# How much do slow leptons feel each other?

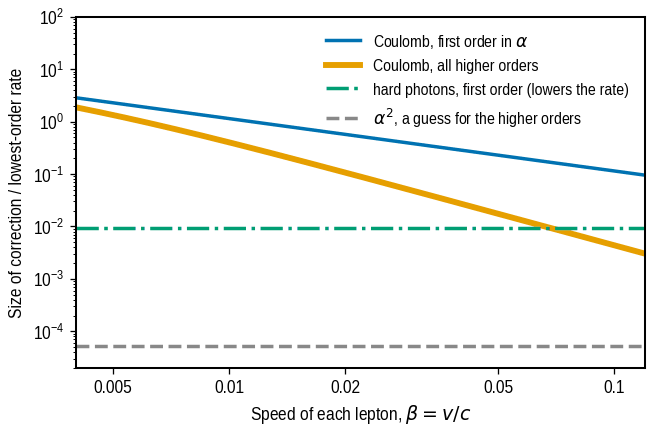

When a virtual photon turns into a lepton and its antilepton, such as an electron and a positron, their electric attraction raises the production rate. The curves come from quantum electrodynamics for slow pairs, and the grey line is only a guess. Here $\alpha\approx1/137$ measures the strength of the electric force.

## Readings

All sizes are fractions of the lowest-order rate.

| $\beta$ | Coulomb, first order (blue) | Coulomb, higher orders (orange) | Hard photons (teal) |
|---|---|---|---|
| 0.005 | 2.3 | 1.3 | 0.009 |
| 0.01 | 1.1 | 0.4 | 0.009 |
| 0.1 | 0.11 | 0.004 | 0.009 |

## What the numbers show

At $\beta=0.005$, the two Coulomb parts bring the rate to about $1+2.3+1.3=4.6$ times its lowest-order value. The "corrections" are larger than the thing they correct.

Now compare the last two rows. Ten times the speed divides blue by 10 but orange by about 100. So blue follows $\alpha/\beta$, and orange roughly $(\alpha/\beta)^2$. Slowness multiplies the effect of a weak force.

This explains the wide gap above the grey line, which lies near $5\times10^{-5}$. Orange exceeds it about 80 times at $\beta=0.1$ and about 8000 times at $\beta=0.01$, close to $0.8/\beta^2$ in both cases. Between the first two rows, halving the speed should then multiply orange by 4. It gives only about 3: at such low speeds, a single power no longer describes the sum.

Hard photons, exchanged at short range, lower the rate by just under 1% at every speed drawn. (The virtual photon's own self-energy, an effect of similar order, is counted with the source.)

For a rate good to about 1%, blue is needed across the whole figure. Orange is needed too, up to the speed where it meets the teal line. Find that crossing on the horizontal axis: to its right, the hard photons matter more than all the higher Coulomb orders together.